\section*{Premises and conventions}

I start from the continuum model of twisted bilayer graphene for non-interacting electrons of one spin and one valley. Each layer carries a Dirac cone of velocity $v$. A rigid twist by an angle $\theta$ separates the two cones by
\begin{equation}
k_\theta=\frac{8\pi}{3a_g}\sin\frac{\theta}{2},
\label{ktheta}
\end{equation}
where $a_g$ is the lattice constant of a layer. Electrons tunnel between the layers with three momentum transfers of length $k_\theta$, with amplitude $w_{AA}$ between equal sublattices and $w_{AB}>0$ between opposite ones. The chiral limit is the premise $w_{AA}=0$. I measure lengths in $1/k_\theta$ and energies in $\hbar vk_\theta$, which leaves the single parameter
\begin{equation}
\alpha=\frac{w_{AB}}{\hbar vk_\theta}.
\label{alpha}
\end{equation}

I write vectors in the plane as complex numbers, $z=x+iy$ and $k=k_x+ik_y$, with the scalar product $k\cdot z=\mathrm{Re}(\bar kz)$. An argument $z$ denotes a position and does not imply holomorphy. With $\omega=e^{2\pi i/3}$ the momentum transfers are $q_j=i\omega^j$, $j=0,1,2$. In the basis $(A1,A2,B1,B2)$ of sublattice and layer the Hamiltonian is
\begin{equation}
H=\begin{pmatrix}0&D^\dagger\\ D&0\end{pmatrix},\qquad
D=p+\alpha V,\qquad
V=\begin{pmatrix}0&U(z)\\ U(-z)&0\end{pmatrix},
\label{model}
\end{equation}
where
\begin{equation}
p=-i(\partial_x+i\partial_y)=-2i\partial_{\bar z},\qquad
U(z)=\sum_{j=0}^{2}\omega^je^{iq_j\cdot z}.
\end{equation}
The rotation of the crystal axes would put $e^{\pm i\theta/2}p$ on the diagonal of $D$. That operator equals $SDS$ with $S=\mathrm{diag}(e^{i\theta/4},e^{-i\theta/4})$, so I have absorbed the rotation into the phases of the basis.

$H$ anticommutes with the sublattice operator $\sigma_z=\mathrm{diag}(1,1,-1,-1)$. Its spectrum is therefore symmetric about zero, and its zero modes can be chosen on one sublattice: $D\psi=0$ on $A$, or $D^\dagger\chi=0$ on $B$. Complex conjugation combined with $z\to-z$ turns $D$ into $D^\dagger$, so the two kinds of zero mode are paired by
\begin{equation}
\chi(z)=\overline{\psi(-z)}.
\label{partner}
\end{equation}

The differences of the $q_j$ generate the moir\'e reciprocal lattice $\Lambda^*=\sqrt3\,(\mathbb Z+\omega\mathbb Z)$. Its direct lattice is $\Lambda=a(\mathbb Z+\omega\mathbb Z)$ with $a=4\pi i/3$. A Bloch state of momentum $k$ has layer components obeying
\begin{equation}
\psi_1(z+R)=e^{ik\cdot R}\psi_1(z),\qquad
\psi_2(z+R)=e^{i(k-q_0)\cdot R}\psi_2(z)
\label{bloch}
\end{equation}
for $R\in\Lambda$. The map \eqref{partner} conjugates each Fourier coefficient and so preserves $k$. I call $k=0$, the Dirac point of layer 1, the point $K$.

At $z_0=4\pi/(3\sqrt3)$ the phases $e^{iq_j\cdot z_0}$ equal $\omega^{-j}$, so $U(z_0)=3$ and $U(-z_0)=0$. There $B1$ couples to $A2$ while the coupling of $A1$ to $B2$ vanishes, and I call $z_0$ the BA point.

\section*{The zero mode at $K$}

At $k=0$ the plane waves $e^{i\kappa\cdot z}$ have $\kappa\in\Lambda^*$ in layer 1 and $\kappa\in\Lambda^*-q_0$ in layer 2. Together these momenta form a honeycomb in which each site has three neighbours at unit distance. I identify a spinor with its sequence of Fourier coefficients $c_\kappa$. Since $p$ multiplies a plane wave by the complex number $\kappa$, I define
\begin{equation}
(Gc)_\kappa=-\frac1\kappa\sum_{j=0}^{2}\omega^jc_{\kappa\mp q_j}\quad(\kappa\ne0),\qquad (Gc)_0=0,
\label{G}
\end{equation}
with the upper sign for $\kappa$ in layer 1 and the lower sign for layer 2. With $u_0=(1,0)$ the constant spinor, $D\psi=0$ becomes the pair of conditions
\begin{equation}
c=c_0u_0+\alpha Gc,\qquad \sum_j\omega^jc_{-q_j}=0,
\label{pair}
\end{equation}
the second being the equation at $\kappa=0$. I set $c_0=1$ and iterate the first:
\begin{equation}
\psi_K=\sum_{n\ge0}\alpha^nu_n,\qquad u_n=G^nu_0.
\label{series}
\end{equation}
Even orders lie in layer 1 and odd orders in layer 2. Because $\omega q_j=q_{j+1}$, with indices modulo 3, $G$ preserves the property $c_{\omega\kappa}=c_\kappa$. Every $u_n$ has this property, so $\psi_K(\omega z)=\psi_K(z)$, and the second condition in \eqref{pair} follows from $1+\omega+\omega^2=0$.

To prove convergence I use the norm $\|c\|=\sum_\kappa|c_\kappa|$, which bounds each component of the spinor pointwise. One application of $G$ carries an entry to the neighbouring sites, drops the origin, and multiplies the modulus by $1/|\kappa|$ of the site reached. From a layer-1 site with $|\kappa|=\sqrt3$ the first step reaches the moduli $1$, $2$ and $\sqrt7$. From these the second step reaches $(\sqrt3,\sqrt3)$, $(\sqrt3,\sqrt3,3)$ and $(\sqrt3,3,\sqrt{12})$ respectively. The total weight of these paths is
\begin{equation}
\rho=\frac2{\sqrt3}+\frac12\left(\frac2{\sqrt3}+\frac13\right)
+\frac1{\sqrt7}\left(\frac1{\sqrt3}+\frac13+\frac1{\sqrt{12}}\right)=2.352.
\end{equation}
Every other nonzero layer-1 site has $|\kappa|\ge3$, so its neighbours have $|\kappa|\ge2$ and the first step has weight at most $3/2$. No layer-2 site has more than two neighbours of modulus $\sqrt3$, so the second step has weight at most $2/\sqrt3+1/3$. The product $\sqrt3+1/2$ is smaller than $\rho$. Hence
\begin{equation}
\|G^2c\|\le\rho\,\|c\|
\label{bound}
\end{equation}
for every layer-1 sequence with $c_0=0$. Since also $\|Gc\|\le3\|c\|$ for any sequence, the series \eqref{series} converges for $\alpha<\rho^{-1/2}=0.652$. I work in this range from here on.

The same bound gives uniqueness. $D$ is elliptic with analytic coefficients, so by elliptic regularity every zero mode is real analytic and has finite norm. If a zero mode at $K$ has $c_0=0$, its layer-1 part obeys $c=\alpha^2G^2c$ and vanishes by \eqref{bound}. Its layer-2 part then vanishes by \eqref{pair}. The kernel of $D$ at $K$ is thus spanned by $\psi_K$.

\section*{The Dirac velocity}

Removing the factor $e^{ik\cdot z}$ from a Bloch state turns $D$ into $D+k$. At $k=0$ the zero level of $H$ is spanned by $\psi_K$ on $A$ and its partner $\chi_K$ on $B$. First-order degenerate perturbation theory in $k$ gives a $2\times2$ matrix with zero diagonal and off-diagonal element $k\langle\chi_K|\psi_K\rangle/\langle\psi_K|\psi_K\rangle$, where brackets denote cell averages. The coefficients of $\chi_K$ are $\bar c_\kappa$, so the energies are $\pm(v^*/v)|k|$ with
\begin{equation}
\frac{v^*}{v}=\frac{|W|}{\sum_\kappa|c_\kappa|^2},\qquad W=\sum_\kappa c_\kappa^2.
\label{velocity}
\end{equation}

Two applications of \eqref{G} give the nonzero components
\begin{equation}
u_1=-i\sum_je^{-iq_j\cdot z},\qquad
u_2=\sum_{j\ne l}\frac{e^{i(q_j-q_l)\cdot z}}{1-\omega^{l-j}}.
\label{u12}
\end{equation}
Thus $u_1$ has three coefficients $-i$, and $u_2$ has six coefficients $e^{\pm i\pi/6}/\sqrt3$, three of each sign. Their squares sum to $-3$ and $1$, and their squared moduli to $3$ and $2$. The coefficient of $u_3$ at $-q_l$ is proportional to $\omega/(1-\omega^2)+\omega^2/(1-\omega)=0$, so $u_1$ and $u_3$ give no cross term. No higher order has a constant term to overlap with $u_0$. Therefore
\begin{equation}
\frac{v^*}{v}=\frac{\left|1-3\alpha^2+\alpha^4+O(\alpha^6)\right|}{1+3\alpha^2+2\alpha^4+O(\alpha^6)}.
\end{equation}

\section*{Vanishing velocity and a zero of the spinor}

For any two solutions $\psi,\psi'$ of $D\psi=0$, their determinant obeys
\begin{equation}
p\det(\psi,\psi')=-\alpha\,(\mathrm{tr}\,V)\det(\psi,\psi')=0.
\label{wronskian}
\end{equation}
It is therefore an entire function of $z$. If both solutions are bounded, as Bloch states are, Liouville's theorem makes it constant.

Let $\psi_1,\psi_2$ now be the components of $\psi_K$. Inversion reverses the sign of $p$ and exchanges the entries of $V$, so $(\psi_2(-z),-\psi_1(-z))$ is another bounded solution. Its determinant with $\psi_K$ is constant and has the cell average $\sum_\kappa c_\kappa^2$, which gives
\begin{equation}
\psi_1(z)\psi_1(-z)+\psi_2(z)\psi_2(-z)=W\quad\text{for all }z.
\end{equation}
I evaluate this at the BA point. The vector $R=(\omega-1)z_0$ belongs to $\Lambda$ and has $q_0\cdot R=2\pi/3$. Rotation invariance and \eqref{bloch} then give
\begin{equation}
\psi_2(\pm z_0)=\psi_2(\pm\omega z_0)=e^{\mp2\pi i/3}\psi_2(\pm z_0),
\end{equation}
so $\psi_2(\pm z_0)=0$ and
\begin{equation}
W=\psi_1(z_0)\,\psi_1(-z_0).
\end{equation}
A zero of $f(\alpha)=\psi_1(z_0)$ therefore makes both the velocity and the whole spinor $\psi_K(z_0)$ vanish.

I next show that $f$ is real and changes sign. Because $\overline{U(\bar z)}=U(z)$, the spinor $(\overline{\psi_1(\bar z)},-\overline{\psi_2(\bar z)})$ is a zero mode at $K$ with $c_0=1$. By uniqueness it equals $\psi_K$, so $\psi_1$ is real on the real axis, which contains $z_0$. From \eqref{u12},
\begin{equation}
u_2(z_0)=3\left(\frac{\omega}{1-\omega}+\frac{\omega^2}{1-\omega^2}\right)=-3.
\end{equation}
Each $u_n$ has finitely many coefficients, so the higher orders are finite sums as well. Carrying \eqref{G} to eighth order, I obtain the truncation
\begin{equation}
f_8(\alpha)=1-3\alpha^2+\tfrac12\alpha^4-0.7653\,\alpha^6+0.1288\,\alpha^8
\end{equation}
and the norm $\|u_8\|=0.3657$. By \eqref{bound} the omitted terms are bounded by a geometric series:
\begin{equation}
|f-f_8|\le\varepsilon(\alpha)=\|u_8\|\,\alpha^8\,\frac{\rho\alpha^2}{1-\rho\alpha^2}.
\end{equation}
At $\alpha=0.5805$ I find $f_8=\varepsilon$, so $f\ge0$. At $\alpha=0.5939$ I find $f_8=-\varepsilon$, so $f\le0$. Both points lie in the range of convergence, and the intermediate value theorem puts a zero $\alpha_*$ of $f$ between them. This is the magic coupling. For its numerical value I take the root of $f_8$ in that interval,
\begin{equation}
\alpha_*\simeq0.586.
\end{equation}

\section*{Flat bands from theta functions}

I now set $\alpha=\alpha_*$. A solution of $D\psi=0$ obeys $\partial_{\bar z}\psi=-(i\alpha/2)V\psi$. Repeated differentiation shows that all derivatives $\partial_{\bar z}^n\psi$ vanish at any point $z_1$ where $\psi$ vanishes. Every term of its Taylor series then contains a factor $z-z_1$, so $\psi/(z-z_1)$ is real analytic there.

Since $D$ contains no $\partial_z$, I have $D(F\psi_K)=FD\psi_K=0$ wherever $F$ is holomorphic. By the preceding step $F$ may have simple poles on $z_0+\Lambda$ without making the product singular. It remains to find such an $F$ with the Bloch phases of momentum $k$. I use the Jacobi theta function
\begin{equation}
\vartheta(\xi)=2\sum_{n\ge0}(-1)^ne^{i\pi\omega(n+1/2)^2}\sin\big[(2n+1)\pi\xi\big].
\end{equation}
It is entire, its zeros are simple and form the lattice $\mathbb Z+\omega\mathbb Z$, and it obeys
\begin{equation}
\vartheta(\xi+1)=-\vartheta(\xi),\qquad
\vartheta(\xi+\omega)=-e^{-i\pi\omega-2\pi i\xi}\,\vartheta(\xi).
\label{theta}
\end{equation}
With $\xi=(z-z_0)/a$ I define
\begin{equation}
\psi_k=F_k\psi_K,\qquad
F_k(z)=e^{k_yz}\,\frac{\vartheta(\xi+k/\sqrt3)}{\vartheta(\xi)}.
\label{flat}
\end{equation}
Under $z\to z+a$ the ratio of theta functions is unchanged, and $F_k$ gains the factor $e^{k_ya}=e^{ik\cdot a}$. Under $z\to z+\omega a$, with $\omega a=-2\pi/\sqrt3-2\pi i/3$, it gains
\begin{equation}
\exp\left(k_y\omega a-\frac{2\pi ik}{\sqrt3}\right)
=\exp\left(-\frac{2\pi ik_x}{\sqrt3}-\frac{2\pi ik_y}{3}\right)=e^{ik\cdot(\omega a)}.
\end{equation}
Hence $\psi_k$ is a smooth, nonzero solution of $D\psi_k=0$ that satisfies \eqref{bloch} for every $k$. Together with its partner $\chi_k$ from \eqref{partner}, it gives two exactly flat bands at zero energy. One lies entirely on sublattice $A$ and the other entirely on $B$.

To show that there are no further zero modes, I suppose that $D$ has two independent ones at some $k\notin\Lambda^*$. By \eqref{wronskian} each has a constant determinant with $\psi_K$, and the constant is zero because $\psi_K(z_0)=0$. At any point $z_1$ with $\psi_K(z_1)\ne0$ both are then parallel to $\psi_K$, so some nontrivial combination vanishes there. I multiply this combination by $F_{-k}$, with $z_0$ replaced by $z_1$. The product is a zero mode at $K$, hence a nonzero multiple of $\psi_K$, and it vanishes at $z_1+ak/\sqrt3$. As $z_1$ ranges over an open set, the analytic function $\psi_K$ would vanish identically, contradicting $c_0=1$. The zero level of $H$ is thus twofold at every $k$. The eigenvalues are continuous on the compact Brillouin zone, so a gap separates the flat pair from all other bands.

\section*{Chern numbers}

Since $k_yz-ik\cdot z=-ikx$, removing the Bloch factor from \eqref{flat} leaves
\begin{equation}
\phi_k=e^{-ik\cdot z}\psi_k=e^{-ikx}\,\frac{\vartheta(\xi+k/\sqrt3)}{\vartheta(\xi)}\,\psi_K,
\end{equation}
which is holomorphic in $k$. Its squared norm $N(k)=\langle\phi_k|\phi_k\rangle=\langle\psi_k|\psi_k\rangle$ is positive. With $\hat\phi_k=\phi_k/\sqrt N$, my conventions are
\begin{equation}
\mathcal A=i\langle\hat\phi_k|\nabla_k\hat\phi_k\rangle,\qquad
\Omega=\partial_{k_x}\mathcal A_y-\partial_{k_y}\mathcal A_x,\qquad
C=\frac1{2\pi}\int\Omega\,dk_x\,dk_y.
\end{equation}
Holomorphy gives $\langle\phi_k|\partial_{k_x}\phi_k\rangle=\partial_kN$ and $\langle\phi_k|\partial_{k_y}\phi_k\rangle=i\partial_kN$, where $\partial_k=(\partial_{k_x}-i\partial_{k_y})/2$. Inserting these into $\mathcal A=-\mathrm{Im}\langle\phi_k|\nabla_k\phi_k\rangle/N$, I get
\begin{equation}
\mathcal A_x=\tfrac12\partial_{k_y}\ln N,\qquad
\mathcal A_y=-\tfrac12\partial_{k_x}\ln N,\qquad
\Omega=-\tfrac12\nabla_k^2\ln N.
\end{equation}

I take as Brillouin zone the parallelogram spanned by $\sqrt3$ and $\sqrt3\,\omega$. From \eqref{theta} and $2\pi i\xi=3(z-z_0)/2$,
\begin{equation}
\psi_{k+\sqrt3}=-\psi_k,\qquad
\psi_{k+\sqrt3\omega}=-\exp\left(-i\pi\omega+\frac{3z_0}{2}-\frac{2\pi ik}{\sqrt3}\right)\psi_k.
\end{equation}
Both factors are independent of position, so opposite edges of the zone carry the same states. The first relation makes $\ln N$ periodic under $k\to k+\sqrt3$. The second gives
\begin{equation}
\ln N(k+\sqrt3\,\omega)=\ln N(k)+\frac{4\pi k_y}{\sqrt3}+\text{const}.
\end{equation}
By the divergence theorem the integral of $\nabla_k^2\ln N$ is the outward flux of $\nabla_k\ln N$. The two slanted edges cancel. The horizontal edges have length $\sqrt3$, and $\partial_{k_y}\ln N$ is larger by $4\pi/\sqrt3$ on the upper one, so the flux is $4\pi$ and $C=-1$. The Fourier coefficients of $\chi_k$ are the conjugates of those of $\psi_k$, which reverses $\mathcal A$ and $\Omega$. For the model \eqref{model} at $\alpha=\alpha_*$ the two flat bands therefore have
\begin{equation}
C_A=-1,\qquad C_B=+1.
\end{equation}

\section*{A model bilayer under pressure}

The dimensionless Hamiltonian depends on the parameters through $\alpha$ alone. If a pressure $P$ changes $w_{AB}$, equations \eqref{ktheta} and \eqref{alpha} therefore place the flat bands at the angle $\theta_*$ and moir\'e period $L$ given by
\begin{equation}
\sin\frac{\theta_*}{2}=\frac{3a_g\,w_{AB}(P)}{8\pi\hbar v\,\alpha_*},\qquad
L=\frac{4\pi}{3k_\theta}=\frac{a_g}{2\sin(\theta_*/2)}.
\end{equation}
I assume the law $w_{AB}(P)=w_0e^{P/P_0}$, with assumed values $w_0=110$ meV and $P_0=10$ GPa. I also assume $\hbar v=0.6$ eV nm and $a_g=0.25$ nm, both independent of pressure, and I keep $w_{AA}=0$. The numbers below belong to this model.

Counting both spins and the time-reversed valley gives eight flat bands, which I take to be half filled at charge neutrality. Filling them adds four electrons per moir\'e cell, a density $n_s=8/(\sqrt3L^2)$.

At zero pressure the magic angle is $\theta_*=1.07^\circ$, with $L=13.4$ nm and $n_s=0.0258$ nm$^{-2}$. At $P=5$ GPa the tunnelling amplitude is 181 meV, and the magic angle rises to $\theta_*=1.76^\circ$. The period shrinks to $L=8.12$ nm, and filling the flat bands from charge neutrality takes the larger density $n_s=0.0701$ nm$^{-2}$.

A bilayer twisted to $1.76^\circ$ has, before it is compressed, $\alpha=\alpha_*e^{-P/P_0}=0.355$. Equation \eqref{velocity}, with both sums kept through $\alpha^8$, then gives $v^*/v=0.448$. Compressing it to 5 GPa at fixed twist brings $\alpha$ to $\alpha_*$, where the velocity vanishes and the two central bands of each spin and valley become flat, sublattice-polarised bands with Chern numbers $-1$ and $+1$.

The velocity ratio $v^*/v$ of \eqref{velocity} is plotted against $\alpha$ for $w_{AA}=0$, within the range of convergence, with both sums kept through $\alpha^4$ and through $\alpha^8$. The eighth-order curve falls from 1 for uncoupled layers to zero very close to $\alpha_*\simeq0.586$, while the fourth-order curve reaches zero only at $\alpha=0.618$. Compression to 5 GPa carries the model bilayer from the marked coupling $\alpha=0.355$ to $\alpha_*$.

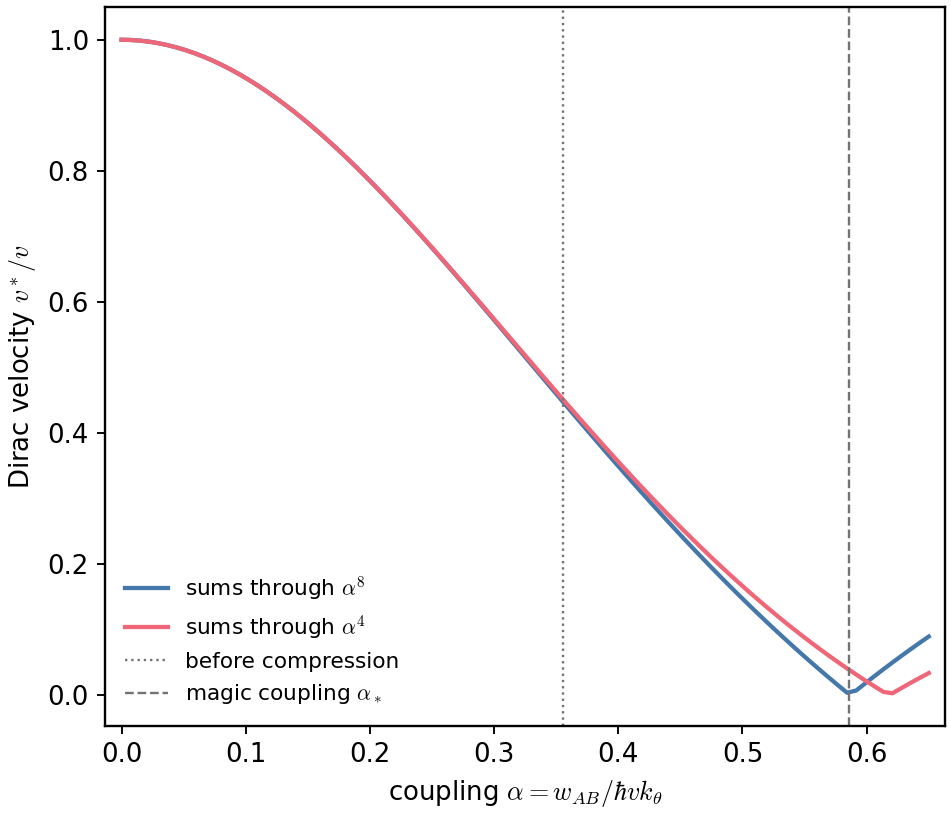

